# Filling law for dopant pile-up at the glass–silicon interface

A silicon layer holds boron at a uniform concentration $C_0$. It meets an oxide at a plane interface whose binding sites are empty at time $t=0$. During an anneal these sites take boron from the silicon. The areal density $N(t)$ of boron on them follows

$$N(t)=L\,C_0\left[1-\exp\!\left(\frac{Dt}{L^2}\right)\operatorname{erfc}\!\left(\frac{\sqrt{Dt}}{L}\right)\right],$$

where $D$ is the diffusivity in silicon and $L$ is the ratio of interface density to adjacent silicon concentration at equilibrium. The derivation pauses at several points marked **Predict**. Cover the lines below each one, write down your answer, and then read on.

## Premises and conventions

The coordinate $x$ is zero at the interface and increases into the silicon. The concentration $C(x,t)$ counts boron atoms per volume, and $N(t)$ counts boron atoms per interface area. The premises are:

1. The interface is plane and does not move. The silicon fills the half-space $x>0$.
2. Boron in silicon obeys Fick's law with a constant $D$. No drift, clustering or other reaction takes part.
3. Initially $C=C_0$ for all $x>0$, and $N=0$. Far from the interface $C$ stays at $C_0$.
4. For $t>0$ the interface sites are in local equilibrium with the silicon next to them, and both populations are dilute.
5. The glass side is blocked: no boron passes between the interface and the glass.

The complementary error function is $\operatorname{erfc}(z)=\frac{2}{\sqrt\pi}\int_z^\infty e^{-y^2}dy$.

## Step 1: Where the length $L$ comes from

Let the interface have $N_s$ sites per area, a fraction $\theta$ of them occupied, so that $N=N_s\theta$. Let the silicon have $N_b$ sites per volume, a fraction $c=C/N_b$ of them occupied by boron. Each site holds at most one boron atom, and the atoms do not interact. With site energies $\varepsilon_i$ and $\varepsilon_s$ the chemical potentials are

$$\mu_i=\varepsilon_i+k_BT\ln\frac{\theta}{1-\theta},\qquad \mu_s=\varepsilon_s+k_BT\ln\frac{c}{1-c}.$$

**Predict:** what does local equilibrium say about $\theta$ when $c\ll1$?

Equal chemical potentials, with the binding energy $E=\varepsilon_s-\varepsilon_i$, give

$$\frac{\theta}{1-\theta}=\frac{C}{N_b}\,e^{E/k_BT}.$$

Define

$$L=\frac{N_s}{N_b}\,e^{E/k_BT}.$$

The right-hand side of the equilibrium condition is then $X=LC/N_s$, and solving for $\theta$ gives $\theta=X/(1+X)$. Hence

$$N=\frac{LC}{1+LC/N_s}.$$

For $LC\ll N_s$ this becomes the linear law

$$N(t)=L\,C(0,t).$$

The relative reduction dropped here is $X/(1+X)$, which is smaller than $X$. Since $N$ is a number per area and $C$ a number per volume, $L$ is a length: a silicon layer of thickness $L$ at the adjacent concentration holds as many boron atoms as the interface.

## Step 2: The balance at the interface

Fick's law gives the flux in the $+x$ direction as $-D\,\partial C/\partial x$, and conservation in the silicon gives

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2}.$$

**Predict:** which sign does the gradient carry in the equation for $dN/dt$?

Boron reaches the interface by moving in the $-x$ direction. The arrival rate per area is therefore $+D\,\partial C/\partial x$ at $x=0$. The blocked glass neither supplies nor removes boron, so

$$\frac{dN}{dt}=D\left.\frac{\partial C}{\partial x}\right|_{x=0}.$$

A concentration that rises into the silicon fills the interface.

## Step 3: Remove the parameters

Introduce

$$\xi=\frac xL,\qquad \tau=\frac{Dt}{L^2},\qquad u=\frac{C}{C_0},\qquad f=\frac{N}{LC_0}.$$

The linear law becomes $f(\tau)=u(0,\tau)$. In the balance, the left side is $LC_0(D/L^2)\,df/d\tau$ and the right side is $(DC_0/L)\,\partial u/\partial\xi$. The prefactors agree and cancel.

It helps to follow the deficit $W=1-u$. With subscripts for partial derivatives, the problem reads

$$W_\tau=W_{\xi\xi}\quad(\xi>0),\qquad W_\tau=W_\xi\quad(\xi=0),$$

with $W\to0$ for $\xi\to\infty$. At $\tau\to0$ the deficit tends to 0 at every $\xi>0$ and to 1 at $\xi=0$, because the empty interface demands $C(0,t)\to0$.

No parameter is left. The fraction $f=1-W(0,\tau)$ depends on $D$, $L$ and $t$ through $\tau$ alone.

## Step 4: Turn the storing boundary into a reflecting one

The condition $W_\tau=W_\xi$ contains a time derivative. A combination of $W$ and its slope removes it.

**Predict:** take $q=W-W_\xi$. What is $q_\xi$ at $\xi=0$?

Applying the diffusion equation up to the boundary for $\tau>0$ gives $W_{\xi\xi}=W_\tau=W_\xi$ there. Hence

$$q_\xi=W_\xi-W_{\xi\xi}=0\quad\text{at }\xi=0.$$

Since $q$ is a linear combination of $W$ and its spatial derivative, it also obeys $q_\tau=q_{\xi\xi}$. Thus $q$ diffuses in front of a reflecting wall.

Its total amount follows from conservation of boron. What the interface has gained is missing from the silicon:

$$\int_0^\infty W\,d\xi=f=1-W(0,\tau).$$

Therefore

$$\int_0^\infty q\,d\xi=\int_0^\infty W\,d\xi+W(0,\tau)=1.$$

**Predict:** where does this unit amount sit as $\tau\to0$?

At every $\xi>0$ the deficit starts at zero, so the unit amount starts at the wall. A unit amount released at a reflecting wall spreads as the half-space Gaussian

$$q=g(\xi,\tau)=\frac{e^{-\xi^2/4\tau}}{\sqrt{\pi\tau}},\qquad \int_0^\infty g\,d\xi=1.$$

This identifies a candidate. Step 6 checks it against the original conditions.

## Step 5: Recover the deficit

What remains is a first-order equation in $\xi$,

$$W_\xi-W=-g.$$

Multiplying by $e^{-\xi}$ turns the left side into $\partial(e^{-\xi}W)/\partial\xi$. Integrating from $\xi$ to infinity, where $e^{-\xi}W$ vanishes, gives

$$W(\xi,\tau)=\frac{e^{\xi}}{\sqrt{\pi\tau}}\int_\xi^\infty e^{-\eta-\eta^2/4\tau}\,d\eta.$$

**Predict:** which substitution makes this an error function?

Complete the square:

$$\eta+\frac{\eta^2}{4\tau}=\frac{(\eta+2\tau)^2}{4\tau}-\tau.$$

With $y=(\eta+2\tau)/(2\sqrt\tau)$ and $d\eta=2\sqrt\tau\,dy$, the result is

$$W=e^{\xi+\tau}\operatorname{erfc}(z),\qquad z=\frac{\xi}{2\sqrt\tau}+\sqrt\tau.$$

At the interface $\xi=0$, so

$$f(\tau)=1-e^{\tau}\operatorname{erfc}(\sqrt\tau).$$

## Step 6: Check every condition

**The diffusion equation.** Squaring $z$ gives $z^2=\xi+\tau+\xi^2/4\tau$, so $e^{\xi+\tau-z^2}=e^{-\xi^2/4\tau}$. Differentiating the closed form in time yields

$$W_\tau=W-\frac{2}{\sqrt\pi}e^{-\xi^2/4\tau}\left(\frac1{2\sqrt\tau}-\frac{\xi}{4\tau^{3/2}}\right)=W-g+\frac{\xi}{2\tau}g.$$

In space, $W_\xi=W-g$ and $g_\xi=-\xi g/2\tau$, so

$$W_{\xi\xi}=W_\xi-g_\xi=W-g+\frac{\xi}{2\tau}g.$$

The two expressions agree.

**The interface balance.** At $\xi=0$ the last term vanishes. Both $W_\tau$ and $W_\xi$ equal $W-g$.

**The initial and far conditions.** For $z\ge0$,

$$\operatorname{erfc}(z)=\frac2{\sqrt\pi}\int_0^\infty e^{-(z+y)^2}dy\le e^{-z^2},$$

because $(z+y)^2\ge z^2+y^2$. Hence $0<W\le e^{-\xi^2/4\tau}$. This bound tends to zero for $\tau\to0$ at fixed $\xi>0$, and for $\xi\to\infty$ at fixed $\tau$. At the interface, $W(0,\tau)=e^\tau\operatorname{erfc}(\sqrt\tau)\to1$ as $\tau\to0$.

**Predict:** could a second solution satisfy the same conditions?

Let $w$ be the difference of two solutions. Assume that $w$ and its derivatives decay fast enough at large $\xi$ for the integrals below to exist and for $ww_\xi$ to vanish there. Consider

$$S=\tfrac12w(0,\tau)^2+\tfrac12\int_0^\infty w^2\,d\xi,$$

and admit solutions for which $S\to0$ as $\tau\to0$. Using the interface balance and one integration by parts,

$$\frac{dS}{d\tau}=w\,w_\xi\big|_0+\int_0^\infty w\,w_{\xi\xi}\,d\xi=w\,w_\xi\big|_0-w\,w_\xi\big|_0-\int_0^\infty w_\xi^2\,d\xi\le0.$$

Since $S$ starts at zero, cannot increase and cannot be negative, it stays zero. The solution is unique in this class.

## Step 7: Restore the units

The silicon profile is

$$C(x,t)=C_0\left[1-\exp\!\left(\frac xL+\frac{Dt}{L^2}\right)\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}+\frac{\sqrt{Dt}}L\right)\right].$$

Setting $x=0$ and multiplying by $L$ gives the filling law:

$$\boxed{N(t)=LC_0\left[1-\exp\!\left(\frac{Dt}{L^2}\right)\operatorname{erfc}\!\left(\frac{\sqrt{Dt}}L\right)\right]}$$

## Step 8: Read the two ends of the law

**Predict:** at early times, does a more strongly binding interface collect more boron?

The interface balance gives the filling rate

$$\frac{df}{d\tau}=g(0,\tau)-W(0,\tau)=\frac1{\sqrt{\pi\tau}}-W(0,\tau).$$

Since $0<W(0,\tau)\le1$, integration from zero yields

$$2\sqrt{\frac\tau\pi}-\tau\le f\le2\sqrt{\frac\tau\pi}.$$

For $\tau\ll1$ the leading result is therefore

$$N\simeq2C_0\sqrt{\frac{Dt}{\pi}}.$$

The length $L$ has cancelled. At leading order the early uptake is set by supply from the silicon, not by binding strength.

For late times use the integral from Step 5 at $\xi=0$:

$$W(0,\tau)=\frac1{\sqrt{\pi\tau}}\int_0^\infty e^{-\eta-\eta^2/4\tau}\,d\eta.$$

The integral is below 1, so $df/d\tau>0$ and the filling rises steadily. Because $e^{-a}\ge1-a$, the integral is also at least $1-1/(2\tau)$. It tends to 1 for $\tau\to\infty$, and

$$1-f\simeq\frac{L}{\sqrt{\pi Dt}}.$$

The unfilled fraction decays as an inverse square root of time. The density approaches $LC_0$ from below.

## Numerical illustration: boron at an oxide–silicon interface

Take an anneal at 850 °C, or (850 + 273.15) K = 1123.15 K, lasting 1800 s, with an initial boron concentration of 10¹⁸ cm⁻³. The following model parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Boron diffusivity $D$ | 2 × 10⁻¹⁶ cm²/s |
| Interface site density $N_s$ | 10¹⁴ cm⁻² |
| Silicon site density $N_b$ | 5 × 10²² cm⁻³ |
| Binding energy $E$ | 0.6 eV |

The numbers below belong to this model.

First find the length. The expression in Step 1 gives $L=$ 9.85 nm. The equilibrium density is $LC_0=$ 9.85 × 10¹¹ cm⁻².

Check diluteness before using the law. The silicon occupancy is $C_0/N_b=$ 2.00 × 10⁻⁵. The quantity $LC_0/N_s$ is 0.00985, and since $C(0,t)<C_0$, it bounds the relative reduction dropped from the linear law throughout the anneal.

**Predict:** is the interface more or less than half full at the end? Compute $\tau$ before answering.

The scaled time is $\tau=Dt/L^2=$ 0.371. Inserting it gives

- filled fraction $f=$ 0.436;
- interface density $N=$ 4.30 × 10¹¹ cm⁻²;
- adjacent silicon concentration $C(0,t)=fC_0=$ 4.36 × 10¹⁷ cm⁻³.

The interface is less than half full. The early-time formula $2C_0\sqrt{Dt/\pi}$ would give 6.77 × 10¹¹ cm⁻², which is larger because it leaves out the rise of the adjacent concentration that slows the supply.

The filling curves for different binding energies nearly coincide at first, and the weaker the binding, the earlier they bend away below the early-time formula. Plotted is $N(t)$ for $E=$ 0.5, 0.6 and 0.7 eV, with the temperature held at 850 °C, $C_0$ at 10¹⁸ cm⁻³, and $D$, $N_s$ and $N_b$ as in the table.

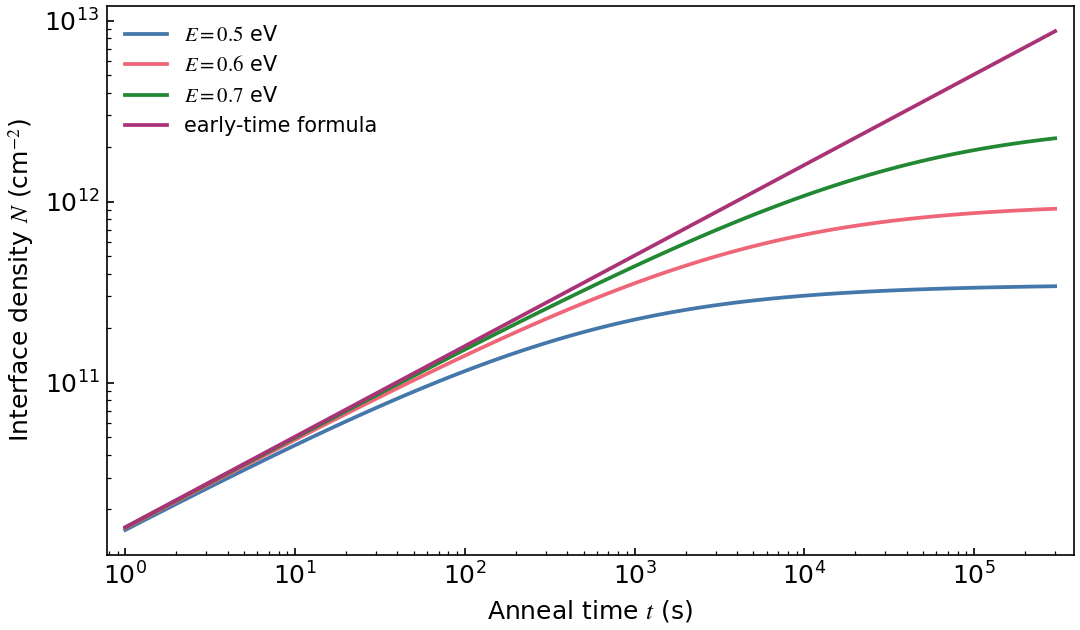

Solving $f=1/2$ gives a half-filling time of 2870 s. Solving $f=9/10$ gives 1.50 × 10⁵ s, longer by a factor of 52.2. At 1800 s the model interface holds **4.30 × 10¹¹ boron atoms per cm²**, out of an equilibrium density of 9.85 × 10¹¹ cm⁻².